\section*{Is the bit-line energy of an SRAM read linear or quadratic in the swing?}

I have an SRAM block with 128 columns under one word line. The bit lines are precharged to $V_{DD}=1\,\mathrm{V}$. In a read, each cell pulls one of its bit lines down by a swing $\Delta V=100\,\mathrm{mV}$. Then the word line closes, and the precharge transistors connect the bit line to the supply until it is back at $V_{DD}$.

A supply of voltage $V$ that charges an empty capacitor $C$ up to $V$ delivers $CV^2$. So I am tempted to put the swing in place of $V$ and write $C(\Delta V)^2$ per read. A colleague writes $C\,V_{DD}\,\Delta V$ instead. Which of the two does the supply deliver, and where does the energy go? And do I multiply by the number of columns, or by the number of bits that my column multiplexer passes on?

\section*{Answer}

Your colleague's expression is the right one, and you multiply by the number of columns. The cell removes a charge $C\,\Delta V$ from the bit line. The supply has to replace that charge, and it delivers every part of it at the full voltage $V_{DD}$. With $M$ columns under the word line, a read therefore costs
\begin{equation}
E_M = M\,C\,V_{DD}\,\Delta V .
\label{claim}
\end{equation}
Here is the derivation, starting from the premises.

\subsection*{Premises}

\begin{enumerate}
\item Each column has two bit lines. Each bit line has a constant capacitance $C$ to conductors at fixed potential. I first take these conductors to be at ground, and later let some of them be at $V_{DD}$. Coupling between bit lines, and from switching word lines, is set to zero.
\item Both bit lines start at $V_{DD}$, and the precharge transistors are off while the word line is open.
\item Each cell holds one storage node low and the other at $V_{DD}$. The bit line on the low side discharges through the cell to ground. On the high side, both ends of the access transistor are at $V_{DD}$, so no current flows there. Leakage is set to zero, and the cell returns to its initial state after the read.
\item The word line closes when the falling bit line has reached $V_{DD}-\Delta V$, with $0<\Delta V\le V_{DD}$. The sense amplifier takes no charge from the bit lines.
\item The bit line is then connected to an ideal supply of constant voltage $V_{DD}$ until it has returned to $V_{DD}$.
\end{enumerate}

The energy counted is what the supply delivers to move bit-line charge through one such cycle. The energies of the word-line driver, the precharge gates and the sense amplifiers are separate items. Currents are counted positive in the direction named with them.

\subsection*{Step 1: the charge that the cell removes}

Let $v(t)$ be the voltage of the falling bit line and $i_c(t)$ the current from it into the cell. Charge conservation on the bit line gives
\begin{equation}
C\,\frac{dv}{dt}=-\,i_c .
\label{discharge}
\end{equation}
Integrating over the time the word line is open, during which $v$ goes from $V_{DD}$ to $V_{DD}-\Delta V$, gives the removed charge
\begin{equation}
Q=\int i_c\,dt = C\,\Delta V .
\label{charge}
\end{equation}
The shape of the current pulse has dropped out. The transistors may be as nonlinear as they like, since the two end voltages fix $Q$.

\subsection*{Step 2: the energy that the supply delivers}

During the restore, let $i_p(t)$ be the current from the supply through the precharge transistor into the bit line. Now
\begin{equation}
C\,\frac{dv}{dt}=i_p ,
\label{restore}
\end{equation}
and $v$ rises from $V_{DD}-\Delta V$ to $V_{DD}$. The supply delivers the power $V_{DD}\,i_p$. Its voltage is constant and can be taken out of the integral:
\begin{equation}
E=\int V_{DD}\,i_p\,dt
 = V_{DD}\int_{V_{DD}-\Delta V}^{V_{DD}} C\,dv
 = C\,V_{DD}\,\Delta V .
\label{energy}
\end{equation}
With all the capacitance to ground, the supply delivers no bit-line charge while the word line is open, because the precharge transistor is off. Equation (\ref{energy}) is then the energy of the whole cycle.

This also shows what goes wrong with $C(\Delta V)^2$. That expression belongs to a source of voltage $\Delta V$ that charges a capacitor from zero to $\Delta V$. The charge is the same $C\,\Delta V$, but it is delivered at the voltage $\Delta V$ instead of $V_{DD}$. The quadratic guess is therefore too small by the factor
\begin{equation}
\frac{C\,V_{DD}\,\Delta V}{C(\Delta V)^2}=\frac{V_{DD}}{\Delta V} .
\label{ratio}
\end{equation}
For a full swing, $\Delta V=V_{DD}$, the factor is 1 and both expressions give the familiar $C\,V_{DD}^2$. Below full swing they part: halving $\Delta V$ at fixed $V_{DD}$ halves the energy and does not quarter it.

The supply energy $C\,V_{DD}\,\Delta V$ is compared here with the quadratic guess $C(\Delta V)^2$ as the swing varies, both divided by $C\,V_{DD}^2$, with $V_{DD}$ held at 1~V. The guess lies below the straight line at every partial swing and meets it at full swing. At your swing of 100~mV, marked by the vertical line, the guess has hardly risen from zero.

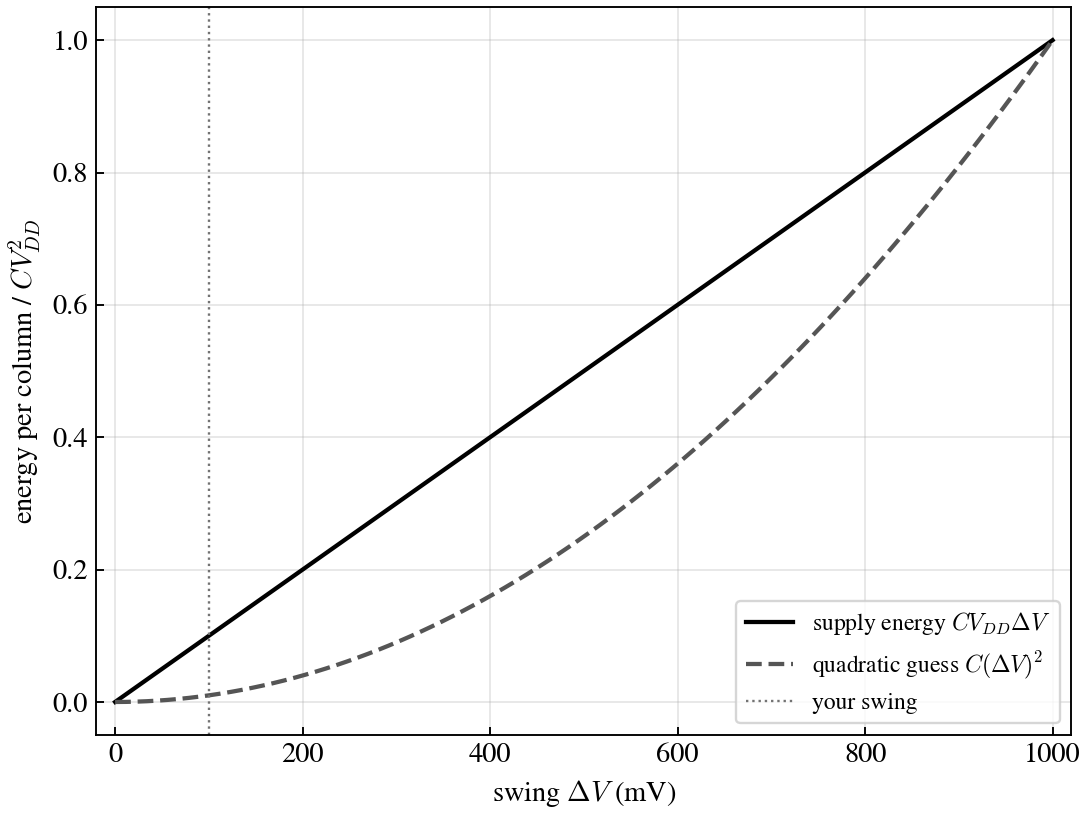

\subsection*{Step 3: where the energy goes}

The bit line ends the cycle in the state in which it began, so its stored energy has not changed. All the delivered energy must have turned into heat. There are two places for it.

While the word line is open, charge leaves the bit line at voltage $v$ and ends at ground. The heat in the cell is
\begin{equation}
E_c=\int v\,i_c\,dt
 =\int_{V_{DD}-\Delta V}^{V_{DD}} C\,v\,dv
 = C\,V_{DD}\,\Delta V-\frac{1}{2}\,C(\Delta V)^2 .
\label{cell}
\end{equation}
The second equality uses (\ref{discharge}), with the limits exchanged to absorb the minus sign. During the restore, the voltage across the precharge transistor is $V_{DD}-v$, so the heat there is
\begin{equation}
E_p=\int (V_{DD}-v)\,i_p\,dt
 =\int_{V_{DD}-\Delta V}^{V_{DD}} C\,(V_{DD}-v)\,dv
 =\frac{1}{2}\,C(\Delta V)^2 .
\label{pre}
\end{equation}
The sum is
\begin{equation}
E_c+E_p=C\,V_{DD}\,\Delta V ,
\label{sum}
\end{equation}
in agreement with (\ref{energy}). So there is a quadratic term in the problem, but it is the heat in the precharge transistor. It makes up the fraction $\Delta V/(2V_{DD})$ of the total, and the cell turns the rest into heat.

You can watch this happen with a definite precharge device. Replace the transistor by a resistor $R$ and start the restore at $t=0$. Then
\begin{equation}
v(t)=V_{DD}-\Delta V\,e^{-t/RC},\qquad
i_p(t)=\frac{\Delta V}{R}\,e^{-t/RC},
\label{resistor}
\end{equation}
where the return to $V_{DD}$ is reached in the limit of long times. The supply energy and the heat in the resistor are
\begin{equation}
\int_0^\infty V_{DD}\,i_p\,dt=C\,V_{DD}\,\Delta V,\qquad
\int_0^\infty R\,i_p^2\,dt=\frac{1}{2}\,C(\Delta V)^2 .
\label{rcheck}
\end{equation}
The resistance cancels from both. A stronger precharge device restores the bit line sooner, but for the same energy.

\subsection*{Step 4: capacitance to the supply rail}

Now let part of the capacitance go to conductors at $V_{DD}$, so that $C=C_g+C_u$, with $C_g$ to ground and $C_u$ to the rail. Equations (\ref{discharge}) and (\ref{restore}) still hold with the total $C$, since both parts have their far plate at a fixed potential. What changes is the timing of the supply current, because the rail also feeds the upper plate of $C_u$ with the current $C_u\,d(V_{DD}-v)/dt$.

While the bit line falls, the rail delivers the charge $C_u\,\Delta V$ to that plate. During the restore, the precharge transistor passes $(C_g+C_u)\,\Delta V$ to the bit line, while the upper plate gives $C_u\,\Delta V$ back to the rail. The net supply charge over the cycle is
\begin{equation}
Q_s=C_u\,\Delta V+\left[(C_g+C_u)\,\Delta V-C_u\,\Delta V\right]
 =(C_g+C_u)\,\Delta V=C\,\Delta V .
\label{split}
\end{equation}
Multiplied by $V_{DD}$, this is again $C\,V_{DD}\,\Delta V$. You may therefore use the total bit-line capacitance without sorting it by the potential of the far plate, provided you count a whole cycle.

\subsection*{Step 5: an equaliser between the two bit lines}

Suppose the precharge circuit also has a transistor that connects the two bit lines of a column. It looks as if the bit line that stayed high could help to restore the other one for free. To see that it cannot, let $v_1$ be the voltage of the bit line that fell and $v_2$ that of its partner, and take the capacitances to ground again. The equaliser current leaves one bit line and enters the other, so it cancels when the two charge balances are added:
\begin{equation}
C\,\frac{d(v_1+v_2)}{dt}=i_s ,
\label{pair}
\end{equation}
where $i_s$ is the total current from the supply into the pair. The sum $v_1+v_2$ has to rise from $2V_{DD}-\Delta V$ to $2V_{DD}$. The supply charge is thus $C\,\Delta V$, and the energy is $C\,V_{DD}\,\Delta V$, whether the equaliser conducts before or during the restore.

What the equaliser can change is the place of the heat. Let it act first and alone, as a resistor $R$. Each bit line changes by the same current with opposite sign, so the difference $u=v_2-v_1$ obeys $du/dt=-2u/(RC)$ and starts at $\Delta V$. The heat in the equaliser is
\begin{equation}
\int_0^\infty \frac{u^2}{R}\,dt
 =\int_0^\infty \frac{(\Delta V)^2}{R}\,e^{-4t/RC}\,dt
 =\frac{1}{4}\,C(\Delta V)^2 .
\label{equaliser}
\end{equation}
Both bit lines are then at $V_{DD}-\Delta V/2$. By (\ref{pre}) with half the swing, restoring the two of them produces the heat
\begin{equation}
2\cdot\frac{1}{2}\,C\left(\frac{\Delta V}{2}\right)^2=\frac{1}{4}\,C(\Delta V)^2
\label{half}
\end{equation}
in the precharge transistors. Together this is the $\frac{1}{2}C(\Delta V)^2$ of Step 3, now shared between two kinds of device.

\subsection*{Step 6: all columns under the word line}

The word line opens the access transistors of all $M$ cells connected to it. By premise 3, each of these cells has one low storage node and discharges the bit line on that side. Whether it stores a 0 or a 1 decides which of the two bit lines falls, and both have the same $C$. Every column therefore contributes one swing, for any data pattern.

The column multiplexer acts on what is passed to the output. It does not keep the other cells from discharging their bit lines, so those bit lines have to be restored as well. If column $j$ has the swing $\Delta V_j$, addition of (\ref{energy}) over the columns gives
\begin{equation}
E_M=\sum_{j=1}^{M} C\,V_{DD}\,\Delta V_j
 = M\,C\,V_{DD}\,\overline{\Delta V},\qquad
\overline{\Delta V}=\frac{1}{M}\sum_{j=1}^{M}\Delta V_j .
\label{columns}
\end{equation}
Because the energy is linear in the swing, the mean swing is all you need to know about the spread between cells. With equal swings this is (\ref{claim}).

If the multiplexer passes on $W$ of the $M$ columns, the energy per delivered bit is
\begin{equation}
\frac{E_M}{W}=\frac{M}{W}\,C\,V_{DD}\,\Delta V .
\label{perbit}
\end{equation}
That answers your last question: the read costs $M$ swings, and the $W$ delivered bits share the bill.

\subsection*{Could a cleverer restore make it quadratic?}

No, as long as the cell discharges the bit line to ground from $V_{DD}$. The heat $E_c$ in (\ref{cell}) has been produced before the restore begins. Over a closed cycle, the delivered energy equals the total heat, and the heat in the restoring devices cannot be negative. Any set of sources that restores the bit line must therefore deliver at least
\begin{equation}
E_{\min}=C\,V_{DD}\,\Delta V-\frac{1}{2}\,C(\Delta V)^2 .
\label{bound}
\end{equation}
The possible saving is at most $\frac{1}{2}C(\Delta V)^2$, and the term linear in $\Delta V$ stays.

A staircase of sources shows that this bound can be approached. Take the capacitance to ground and connect the bit line in turn to $n$ ideal sources at the voltages $V_{DD}-\Delta V+k\,\Delta V/n$, with $k=1,\dots,n$. Let it settle at each one. Every source delivers the charge $C\,\Delta V/n$ at its own voltage, so together they deliver
\begin{equation}
E_n=\sum_{k=1}^{n}\frac{C\,\Delta V}{n}\left(V_{DD}-\Delta V+\frac{k\,\Delta V}{n}\right)
 = C\,V_{DD}\,\Delta V-\frac{n-1}{2n}\,C(\Delta V)^2 .
\label{stairs}
\end{equation}
The sum follows from $\sum_{k=1}^{n}k=n(n+1)/2$. For $n=1$ it is the direct restore of (\ref{energy}), and for $n\to\infty$ it tends to $E_{\min}$. This counts the energy delivered by the sources themselves; whatever it takes to generate their voltages would come on top.

\subsection*{Numbers for your block}

You gave $M=128$, $V_{DD}=1\,\mathrm{V}$ and $\Delta V=100\,\mathrm{mV}$. The bit-line capacitance is missing, so I assume $C=50\,\mathrm{fF}$ for a model block. The energies below belong to that model and scale in proportion to $C$.

In each column, the cell removes the charge $C\,\Delta V=5\,\mathrm{fC}$, and the supply delivers
\begin{equation}
C\,V_{DD}\,\Delta V=5\,\mathrm{fJ} .
\end{equation}
Of this, 4.75~fJ becomes heat in the cell and 0.250~fJ in the precharge circuit. For the whole block, one read costs
\begin{equation}
E_M=M\,C\,V_{DD}\,\Delta V=640\,\mathrm{fJ} .
\end{equation}
Your quadratic guess, $M\,C(\Delta V)^2$, would have given 64~fJ, too small by the factor $V_{DD}/\Delta V=10$. Even the best staircase restore would still need 608~fJ for the block.